Student: Restricted Hartree–Fock (RHF) puts both electrons of a bond into one spatial orbital. Unrestricted Hartree–Fock (UHF) gives the spin-up electron an orbital a and the spin-down electron an orbital b. If the two ends of the bond are equivalent, why should a and b come out different?

Lecturer: Because keeping the electrons apart lowers their repulsion, and once the bond is weak enough that gain outweighs the loss of bonding. The threshold is the Coulson–Fischer point. With one basis function a and b could not differ, so the smallest model has two functions and two electrons. Take the π bond of ethylene in the Pariser–Parr–Pople (PPP) model. Each carbon carries one real p orbital, χ₁ or χ₂, and we treat the two as orthonormal. The one-electron Hamiltonian h has diagonal elements ε₀ and the off-diagonal element −t.

Write (pq|rs) for the Coulomb energy between the distribution pq of electron 1 and the distribution rs of electron 2. The model assumes zero differential overlap: the product χ₁χ₂ is set to zero in these integrals. That leaves

(11|11) = (22|22) = U and (11|22) = V, with U > V > 0.

Student: I see nothing there that weakens the bond.

Lecturer: That is the next premise. Twisting one CH₂ group against the other by an angle φ changes the hopping to

t = t₀ cos φ, with t₀ > 0 and 0 ≤ φ ≤ π/2.

We hold ε₀, U, V and the energy of the σ frame independent of φ, and drop the last as a constant. Abbreviate

J = (U + V)/2 and K = (U − V)/2.

Finally, fix the zero of energy by choosing ε₀ = −V/2. A state with one electron sitting on each carbon then has the energy 2ε₀ + V = 0.

Student: Don't hand me a trial form with the answer built in. I want a and b arbitrary, complex coefficients included.

Lecturer: Then let a = a₁χ₁ + a₂χ₂ be any normalised orbital, and describe it by three real numbers, with a star for the complex conjugate:

z_a = |a₁|² − |a₂|², w_a = 2 Re(a₁* a₂), y_a = 2 Im(a₁* a₂).

Normalisation gives z_a² + w_a² + y_a² = 1. Here z_a measures how far the electron leans towards carbon 1, and w_a is its contribution to the bond order. Do the same for b.

Electrons of opposite spin have no exchange term, so the determinant has the energy E = h_aa + h_bb + (aa|bb), the last term being the repulsion of the densities |a|² and |b|². The one-electron part is h_aa = ε₀ − t w_a, and likewise for b. The electrons are on the same carbon with probability (1 + z_a z_b)/2 and on different carbons with probability (1 − z_a z_b)/2, so (aa|bb) = J + K z_a z_b. Since 2ε₀ + J = K,

E = K − t(w_a + w_b) + K z_a z_b.   (1)

The second term favours w = 1. The third favours z_a and z_b large and opposite, and normalisation forbids having both. Use the two normalisation conditions to complete the squares:

E = −t²/K + (K/2)[(z_a + z_b)² + y_a² + y_b² + (w_a − t/K)² + (w_b − t/K)²].   (2)

Student: Then I set every square to zero and get −t²/K at every angle. Where is your threshold?

Lecturer: You can't make w larger than 1. For t ≥ K the best you can do is w_a = w_b = 1, which forces every z and y to zero. Both electrons then occupy g = (χ₁ + χ₂)/√2, and the energy is

E_R = K − 2t.   (3)

This is the lowest restricted energy at every angle, because for a = b the last term of (1) cannot be negative. For t < K, however, all five squares in (2) can vanish together:

w_a = w_b = t/K, z_a = −z_b = ±√(1 − t²/K²), y_a = y_b = 0,

E_U = −t²/K.   (4)

This lies below the restricted energy by

E_R − E_U = (K − t)²/K.   (5)

The two solutions merge at t = K. That is the Coulson–Fischer point, and its twist angle φ_c obeys

cos φ_c = K/t₀ = (U − V)/(2t₀).   (6)

If U − V < 2t₀, the planar bond is restricted and the unrestricted solution branches off at φ_c. If U − V > 2t₀, the planar bond is already unrestricted.

Student: Your solution has lost the symmetry of the molecule. Hasn't charge piled up at one end?

Lecturer: The population of carbon 1 is 1 + (z_a + z_b)/2, and that is still 1. What has separated is the spin: the up population minus the down population is z_a on carbon 1 and −z_a on carbon 2. The two signs in (4) give two determinants of equal energy, and exchanging the carbons turns one into the other.

Student: I suspect that all this comes from throwing away χ₁χ₂. Does the threshold survive if I keep all the integrals?

Lecturer: Let g and u be any two real orthonormal orbitals, even and odd under an operation that exchanges the two centres and leaves the Hamiltonian unchanged. Define J_gg = (gg|gg), J_uu = (uu|uu), J_gu = (gg|uu) and K_gu = (gu|gu), and consider the family

a = cos θ g + sin θ u, b = cos θ g − sin θ u, with 0 ≤ θ ≤ π/2.   (7)

The densities are a² = P + Q and b² = P − Q, where P = cos²θ g² + sin²θ u² and Q = 2 sin θ cos θ gu. The cross terms cancel in the repulsion, so (aa|bb) = (P|P) − (Q|Q). With x = cos²θ,

E(x) = 2x h_gg + 2(1 − x)h_uu + x²J_gg + (1 − x)²J_uu + 2x(1 − x)(J_gu − 2·K_gu).

Collecting powers of x gives a parabola,

E(x) = 2h_uu + J_uu − 2Nx + Dx²,

N = h_uu − h_gg + J_uu − J_gu + 2·K_gu,

D = J_gg + J_uu − 2J_gu + 4·K_gu.

Its vertex is at

cos²θ = N/D.   (8)

Student: A vertex could be a maximum, or it could lie at a value that no cos²θ can take.

Lecturer: D is the Coulomb self-energy of the distribution g² − u² plus four times that of gu. The self-energy of a nonzero real distribution is positive, so D > 0 and the vertex is a minimum. Next, take as a premise that the closed shell g² lies no higher than the closed shell u². That reads E(1) − E(0) = D − 2N ≤ 0, so N/D ≥ 1/2. The remaining question is the upper end. If N/D ≥ 1, the energy falls all the way to x = 1, the restricted determinant. The family therefore has an unrestricted minimum if and only if N/D < 1.

Now bring in the orbital energies of the restricted solution g². Its Fock matrix is diagonal in g and u by symmetry, with elements

e_g = h_gg + J_gg and e_u = h_uu + 2J_gu − K_gu.

Subtraction gives N − D = e_u − e_g − J_gu − K_gu, so the condition is

e_u − e_g < J_gu + K_gu.   (9)

Student: That looks nothing like t < K.

Lecturer: Insert the PPP orbitals, g as before and u = (χ₁ − χ₂)/√2. Then h_gg = ε₀ − t and h_uu = ε₀ + t. Both g² and u² put half an electron on each carbon, so J_gg = J_uu = J_gu = J. The product gu is (χ₁² − χ₂²)/2, so K_gu = K. Hence N = 2(t + K) and D = 4·K, and (8) becomes

cos²θ = (1 + t/K)/2, or cos 2θ = t/K.

The orbitals (7) have w_a = w_b = cos 2θ and z_a = −z_b = sin 2θ, so this is solution (4) with the upper sign. In (9) the gap is e_u − e_g = 2t + V and the right side is U. The inequality 2t + V < U is t < K.

The two calculations complement each other. The general one allows three different Coulomb integrals, but it searches within the family (7). The PPP one makes the three equal, and (2) proves that the family then contains a lowest determinant among all those with one up and one down electron in this basis.

Student: But the gap 2t + V stays open even at φ = π/2. And if some level crossing were responsible, I would expect the point where the triplet drops below the closed shell. Is that your φ_c?

Lecturer: No, the instability comes first. Multiply out the spatial product:

a(1)b(2) = cos²θ g(1)g(2) − sin²θ u(1)u(2) + sin θ cos θ [u(1)g(2) − g(1)u(2)].

The determinant is therefore

Ψ = cos²θ Φ_g − sin²θ Φ_u + √2 sin θ cos θ Φ_T,   (10)

where Φ_g and Φ_u are the two closed shells and Φ_T is the normalised triplet with zero spin projection. The triplet has the energy E_T = h_gg + h_uu + J_gu − K_gu and does not couple to the singlets, since the Hamiltonian contains no spin. The closed shells couple to each other through K_gu. To second order in θ, with E_R the energy of Φ_g,

E − E_R = 2θ²(E_T − E_R) − 2θ²K_gu.

The first term is the cost of admixing the triplet. The second is the gain from admixing Φ_u with a negative coefficient, and your argument left it out. Because E_T − E_R = e_u − e_g − J_gu, the sum turns negative under condition (9), when the triplet is still K_gu above the closed shell. In the PPP model E_T = 0, so by (3) your crossing is at t = K/2, at a larger twist than φ_c.

Student: Then Ψ isn't even a singlet.

Lecturer: Correct. The triplet weight in (10) is (1/2) sin²2θ, and a triplet has S² = 2 in units of ħ². For t < K this gives

⟨S²⟩ = sin²2θ = 1 − t²/K²,   (11)

which rises from 0 at φ_c to 1 at φ = π/2.

Student: So does the ground state of the model change its character at φ_c, or is it just the approximation that does?

Lecturer: We can settle that by full configuration interaction (FCI), which here means diagonalising among four states of zero spin projection. The triplet is at 0. The open-shell singlet, with spatial part [u(1)g(2) + g(1)u(2)]/√2, is at U − V, and being odd it does not mix with the closed shells. Φ_g and Φ_u form a 2 × 2 block with diagonal elements K − 2t and K + 2t and off-diagonal element K. Its lower root is

E_FCI = K − √(K² + 4t²).   (12)

For t > 0 this is negative, so the ground state is a singlet, and its energy passes smoothly through t = K. The branching belongs to the single-determinant approximation. By (5), the lowest Hartree–Fock energy and its slope are continuous at φ_c, but its second derivative with respect to φ drops there by

2t₀² sin²φ_c/K = 2(t₀² − K²)/K.

Student: Give me numbers. Does the threshold fall anywhere interesting?

Lecturer: Assume the round parameters t₀ = 2.5 eV, U = 11 eV and V = 7 eV, so that what follows describes this model and is no measured property of ethylene. Then J = 9 eV and K = 2 eV. The planar gap is 12 eV, larger than J_gu + K_gu = 11 eV, so the planar restricted solution is stable. Equation (6) gives φ_c = 36.9°, and the second derivative drops there by 2.25 eV per square radian. Your triplet crossing comes at 66.4°.

In the table, t and the energies are in eV. E_HF is the lowest Hartree–Fock energy, E_R up to φ_c and E_U beyond, and ⟨S²⟩ belongs to that determinant.

φ | t | N/D | ⟨S²⟩ | E_R | E_HF | E_FCI
0° | 2.500 | 1.125 | 0 | -3.000 | -3.000 | -3.385
30° | 2.165 | 1.041 | 0 | -2.330 | -2.330 | -2.770
36.9° | 2.000 | 1 | 0 | -2.000 | -2.000 | -2.472
45° | 1.768 | 0.942 | 0.219 | -1.536 | -1.562 | -2.062
60° | 1.250 | 0.812 | 0.609 | -0.500 | -0.781 | -1.202
75° | 0.647 | 0.662 | 0.895 | 0.706 | -0.209 | -0.382

In the first two rows N/D exceeds 1, and (8) has no solution for θ. In the last three it is the cos²θ of the unrestricted minimum.

Student: I gave up a pure spin state for this. What did I get in return?

Lecturer: Look at φ = π/2, where t = 0. The restricted energy is K, while E_U = E_FCI = 0. The restricted determinant keeps both electrons on the same carbon half of the time, at an extra cost of U − V. The unrestricted one puts one electron on each carbon. It is half triplet, but that costs nothing there, because the lowest singlet and the triplet are degenerate.

The torsion barrier, the energy at π/2 minus the energy at 0, is 2t₀ = 5 eV in RHF. Since t₀ > K, it is 2t₀ − K = 3 eV in UHF. FCI gives √(K² + 4t₀²) − K = 3.39 eV.

Student: The UHF barrier is below the FCI barrier. Doesn't that break the variational principle?

Lecturer: The principle bounds each energy, and a barrier is a difference of two. The Hartree–Fock energy is too high by 0.385 eV in the planar geometry and by nothing at π/2, so the barrier is too low by that amount. Nor does the agreement at π/2 extend to the curvature: for small t, (12) gives E_FCI ≈ −2t²/K, twice the value in (4).

You can bound the error at every angle, though. Put r = √(K² + 4t²), which exceeds 2t. For t ≥ K,

E_HF − E_FCI = r − 2t = K²/(r + 2t) < K/4.

For t < K,

E_HF − E_FCI = r − K − t²/K = K/4 − (r/2 − K)²/K ≤ K/4.

So in this model the restricted error grows to K = 2 eV at the perpendicular geometry, whereas following the unrestricted branch beyond the Coulson–Fischer point keeps the error at or below K/4 = 0.500 eV over the whole twist.

The lowest Hartree–Fock energy peels away from the restricted one at φ_c = 36.9° and meets the FCI energy at the perpendicular geometry, as you can see when the three are plotted against the twist angle for t₀ = 2.5 eV, U = 11 eV and V = 7 eV. The restricted curve instead crosses the triplet level at 66.4° and climbs on to K. The FCI curve lies lowest and passes smoothly through φ_c.

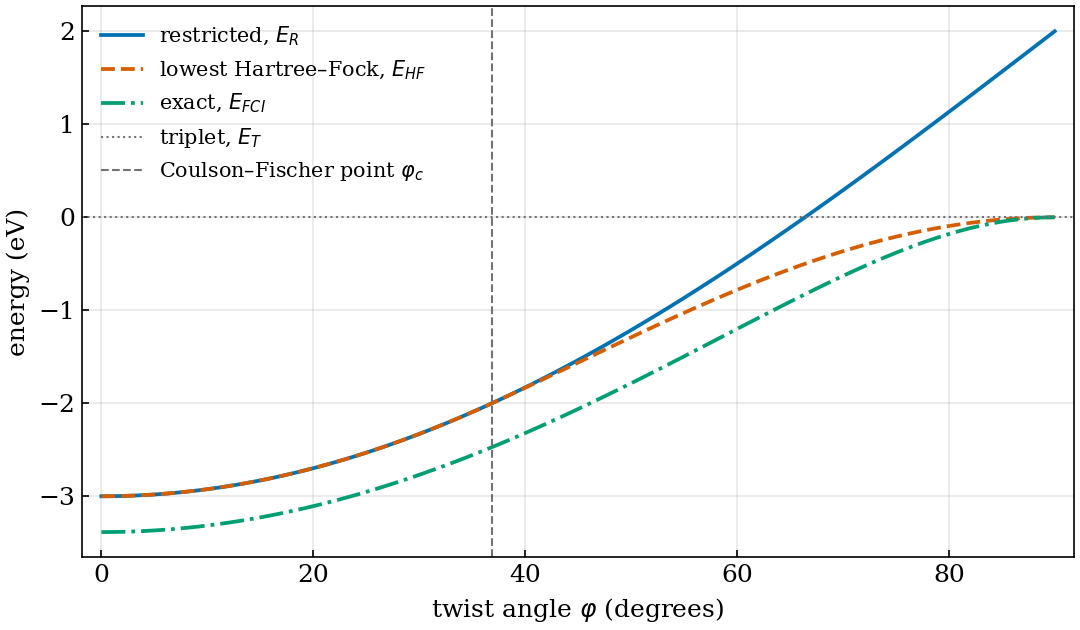

